# Resonant tunnelling through single localised states

## 1. Premises and conventions

A barrier of thickness $d$ and area $S$ fills the region $0<z<d$ between two metal electrodes, L at $z=0$ and R at $z=d$. The derivation uses the following premises.

1. Electrons do not interact. Each localised orbital carries two independent spin channels, tunnelling is elastic, and the bias is small enough for linear response.
2. A path uses at most one localised state. The conductances of different paths add, so interference between them is left out.
3. The amplitude of a localised state falls off as $e^{-r/a}$, which defines the localisation length $a$. Its density therefore falls off as $e^{-2r/a}$.
4. The localised states are placed independently and uniformly in the barrier. Their density $g$ per volume and energy counts orbitals, without the spin factor, and is constant in energy.
5. The coupling of a state to each electrode does not depend on energy.

The symbol $\Gamma_{L,R}$ denotes a contribution to the half width of the level. Section 2 shows that the corresponding escape rate is $2\Gamma_{L,R}/\hbar$. The elementary charge is $e>0$.

## 2. Conductance through one state

Let $|0\rangle$ be a localised state of energy $E_0$. The electrode states $|k\rangle$ in L and $|q\rangle$ in R have energies $\varepsilon_k$ and $\varepsilon_q$, and couple to it through $V_k=\langle 0|H|k\rangle$ and $V_q=\langle 0|H|q\rangle$. By premise 2 there is no direct coupling between L and R in this part of the problem.

An electron arrives in state $k$ with energy $E=\varepsilon_k$. The stationary state is $|k\rangle$ plus a scattered part with amplitude $c_0$ on the localised state, $b_{k'}$ in L and $c_q$ in R. With outgoing waves selected by $E\to E+i\eta$, $\eta\to0^+$, the Schrödinger equation gives

$$b_{k'}=\frac{V_{k'}^*c_0}{E-\varepsilon_{k'}+i\eta},\qquad c_q=\frac{V_q^*c_0}{E-\varepsilon_q+i\eta},$$

$$(E-E_0)\,c_0=V_k+\sum_{k'}V_{k'}b_{k'}+\sum_qV_qc_q .$$

Inserting the first line into the second produces sums of $|V|^2/(E-\varepsilon+i\eta)$. Since $\mathrm{Im}\,(x+i\eta)^{-1}\to-\pi\delta(x)$, their imaginary part is $-(\Gamma_L+\Gamma_R)$, where

$$\Gamma_L=\pi\sum_k|V_k|^2\delta(E-\varepsilon_k),\qquad \Gamma_R=\pi\sum_q|V_q|^2\delta(E-\varepsilon_q).$$

Their real part is a level shift, taken as constant in energy and absorbed into $E_0$. Because $g$ is constant, this shift does not alter the later average over $E_0$, even if it depends on position. Hence

$$c_0=\frac{V_k}{E-E_0+i(\Gamma_L+\Gamma_R)} .$$

The flow of probability into state $q$ follows from the time-dependent equation $i\hbar\dot c_q=\varepsilon_qc_q+V_q^*c_0$ and equals $(2/\hbar)\,\mathrm{Im}(c_q^*V_q^*c_0)$. Substituting $c_q$ and summing over $q$ gives

$$\frac{2}{\hbar}\sum_q|V_q|^2|c_0|^2\,\pi\delta(E-\varepsilon_q)=\frac{2\Gamma_R}{\hbar}|c_0|^2 ,$$

which confirms the stated escape rate.

The current carried by electrons from L is the sum over $k$, weighted with the Fermi function $f_L$ and a factor 2 for spin. With $\sum_k|V_k|^2(\dots)=\int dE\,(\Gamma_L/\pi)(\dots)$ and $2/(\pi\hbar)=4/h$, it becomes

$$I_{L\to R}=\frac{2e}{h}\int dE\,f_L(E)\,\mathcal T(E),\qquad
\mathcal T(E)=\frac{4\Gamma_L\Gamma_R}{(E-E_0)^2+(\Gamma_L+\Gamma_R)^2}. \tag{1}$$

Exchanging L and R leaves $\mathcal T$ unchanged, so the reverse current has the same form with $f_R$. Expanding the difference to first order in the voltage gives

$$G=\frac{2e^2}{h}\int dE\left(-\frac{\partial f}{\partial E}\right)\mathcal T(E). \tag{2}$$

At zero temperature the integral reduces to $\mathcal T(E)$ at the Fermi energy. At resonance $\mathcal T=4\Gamma_L\Gamma_R/(\Gamma_L+\Gamma_R)^2$, which reaches 1 when $\Gamma_L=\Gamma_R$.

## 3. Average over energy

The integral of the Lorentzian over the level energy is

$$\int_{-\infty}^{\infty}dE_0\,\mathcal T(E)=\frac{4\pi\,\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}. \tag{3}$$

The result does not depend on $E$. Because $\int dE\,(-\partial f/\partial E)=1$, the thermal factor in (2) drops out, and the mean conductance is independent of temperature under the premises used. It reads

$$G_1=\frac{2e^2}{h}\,gS\int_0^d dz\,\frac{4\pi\,\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}. \tag{4}$$

## 4. Average over position

The coupling matrix elements follow the amplitude of the localised state at the electrode, and the widths follow its square. With equal electrodes and a common prefactor $\Gamma_0$,

$$\Gamma_L=\Gamma_0e^{-2z/a},\qquad \Gamma_R=\Gamma_0e^{-2(d-z)/a}.$$

Measure position from the mid-plane by $x=z-d/2$, and define the width contribution of a state located there,

$$\Gamma_m=\Gamma_0e^{-d/a}.$$

Then $\Gamma_L=\Gamma_me^{-2x/a}$ and $\Gamma_R=\Gamma_me^{2x/a}$. Their product is $\Gamma_m^2$, and their sum is $2\Gamma_m\cosh(2x/a)$. The position integral, with $u=2x/a$, becomes

$$\int_0^d dz\,\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}
=\frac{a\Gamma_m}{4}\int_{-d/a}^{d/a}\frac{du}{\cosh u}.$$

An antiderivative of $1/\cosh u$ is $2\arctan e^u$. Using $\arctan e^{X}+\arctan e^{-X}=\pi/2$ gives

$$\int_0^d dz\,\frac{\Gamma_L\Gamma_R}{\Gamma_L+\Gamma_R}
=\frac{\pi a\Gamma_m}{4}\,C(d),\qquad
C(d)=1-\frac4\pi\arctan e^{-d/a}. \tag{5}$$

Inserting (5) into (4) yields $G_1=(2e^2/h)\,\pi^2gSa\Gamma_m\,C(d)$. Since $h=2\pi\hbar$,

$$G_1=\frac{\pi e^2}{\hbar}\,gSa\,\Gamma_m\,C(d),\qquad \Gamma_m=\Gamma_0e^{-d/a}. \tag{6}$$

For $d/a\to\infty$ the factor $C(d)$ tends to 1, and

$$G_1\to\frac{\pi e^2}{\hbar}\,gSa\,\Gamma_m .$$

The exponent is $d/a$ because the weight $1/\cosh(2x/a)$ favours states near the mid-plane, which lie a distance $d/2$ from either electrode.

## 5. Comparison with direct tunnelling

For the direct path, take a uniform barrier of height $U$ above the Fermi energy and an isotropic mass $m$. An electron at the Fermi energy with transverse wave number $k_\parallel$ decays in the barrier with the constant

$$\kappa=\sqrt{a^{-2}+k_\parallel^2},\qquad a=\frac{\hbar}{\sqrt{2mU}} .$$

The length $a$ is taken to be the same as for the localised states. The transmission is modelled as $T_0e^{-2\kappa d}$ with constant $T_0$, and the integral over $k_\parallel$ is extended to infinity. At zero temperature the Landauer formula, with $S\,d^2k_\parallel/(2\pi)^2$ transverse modes per spin, gives

$$G_d=\frac{2e^2}{h}\,\frac{ST_0}{2\pi}\int_0^\infty dk_\parallel\,k_\parallel e^{-2\kappa d}.$$

Because $k_\parallel dk_\parallel=\kappa\,d\kappa$, the integral equals $\int_{1/a}^{\infty}\kappa e^{-2\kappa d}d\kappa$. Integration by parts leads to

$$G_d=\frac{2e^2}{h}\,\frac{ST_0}{4\pi ad}\left(1+\frac{a}{2d}\right)e^{-2d/a}. \tag{7}$$

Dividing (6) by (7) gives

$$\frac{G_1}{G_d}=\frac{4\pi^3ga^2\Gamma_0}{T_0}\;\frac{d\,e^{d/a}\,C(d)}{1+a/(2d)}. \tag{8}$$

The factors $d$, $e^{d/a}$, $C(d)$ and $1/(1+a/2d)$ all increase with $d$. The ratio rises from 0 at $d\to0$ without bound, so it equals 1 at exactly one thickness $d_c$. Direct tunnelling is larger for $d<d_c$, and resonant tunnelling is larger for $d>d_c$.

## 6. Spread between junctions

Equation (6) is a mean over arrangements of the localised states. For independently placed states, whose number is Poisson distributed, Campbell's theorem gives the variance of the summed conductance as the integral of the squared single-state conductance over the density of states. At zero temperature the energy integral is

$$\int_{-\infty}^{\infty}dE_0\,\mathcal T^2=\frac{8\pi\,\Gamma_L^2\Gamma_R^2}{(\Gamma_L+\Gamma_R)^3}
=\frac{\pi\Gamma_m}{\cosh^3(2x/a)} .$$

In the limit $d/a\to\infty$ the position integral runs over the whole line. With $\int_{-\infty}^{\infty}du/\cosh^3u=\pi/2$ it contributes $\pi a/4$, so that

$$\mathrm{Var}\,G=\left(\frac{2e^2}{h}\right)^2\frac{\pi^2}{4}\,gSa\Gamma_m .$$

Dividing the standard deviation by the mean gives

$$\frac{\sqrt{\mathrm{Var}\,G}}{G_1}=\frac{1}{2\pi\sqrt{gSa\Gamma_m}}. \tag{9}$$

The relative spread is thus set by $gSa\Gamma_m$, the mean number of states in a layer of thickness $a$ and an energy window $\Gamma_m$.

## 7. Numerical illustration: a Mo/a-Si/Mo junction

Consider a model Mo/a-Si/Mo junction at zero temperature with $a=$ 0.7 nm, $d=$ 7 nm and $S=$ 0.01 mm². The remaining parameters are assumed: a density of localised states $g=$ 10¹⁸ eV⁻¹ cm⁻³, a width prefactor $\Gamma_0=$ 0.1 eV, equal for both Mo electrodes, and a direct-tunnelling prefactor $T_0=$ 1.

The width contribution of a mid-plane state is

$$\Gamma_m=\Gamma_0e^{-d/a},$$

which amounts to 4.54 µeV. Equations (6) to (9) then give:

| Quantity | Value |
|---|---|
| Mean resonant conductance $G_1$ | 0.0243 S |
| Direct conductance $G_d$ | 2.72 × 10⁻⁵ S |
| Ratio $G_1/G_d$ | 892 |
| Crossover thickness $d_c$ | 2.92 nm |
| Number of states $gSa\Gamma_m$ | 31.8 |
| Relative spread from (9) | 2.82 % |

The junction is thicker than $d_c$, so resonant tunnelling through single localised states carries more of the model's current than direct tunnelling does.

Direct tunnelling falls off more steeply with thickness than resonant tunnelling, and the two conductances cross at $d_c=$ 2.92 nm. The curves show $G_1$ from (6) and $G_d$ from (7) against $d$, with $a=$ 0.7 nm, $S=$ 0.01 mm², $g=$ 10¹⁸ eV⁻¹ cm⁻³, $\Gamma_0=$ 0.1 eV and $T_0=$ 1 held fixed.

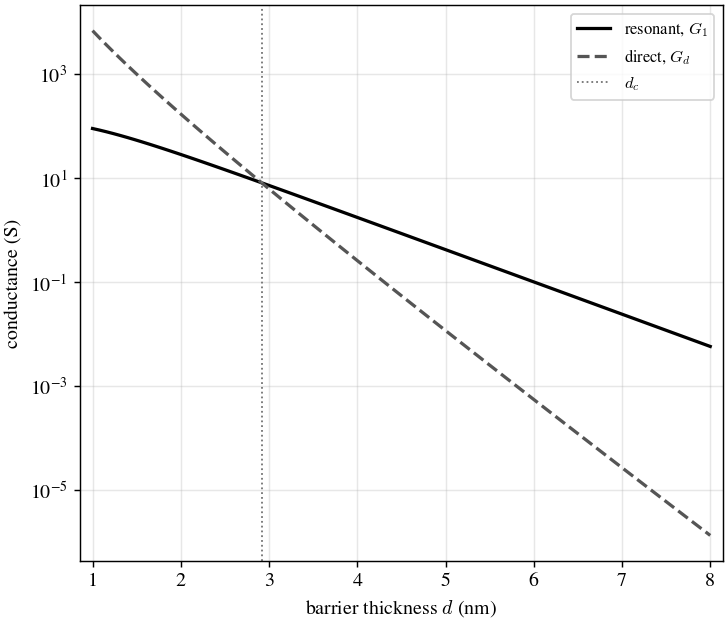

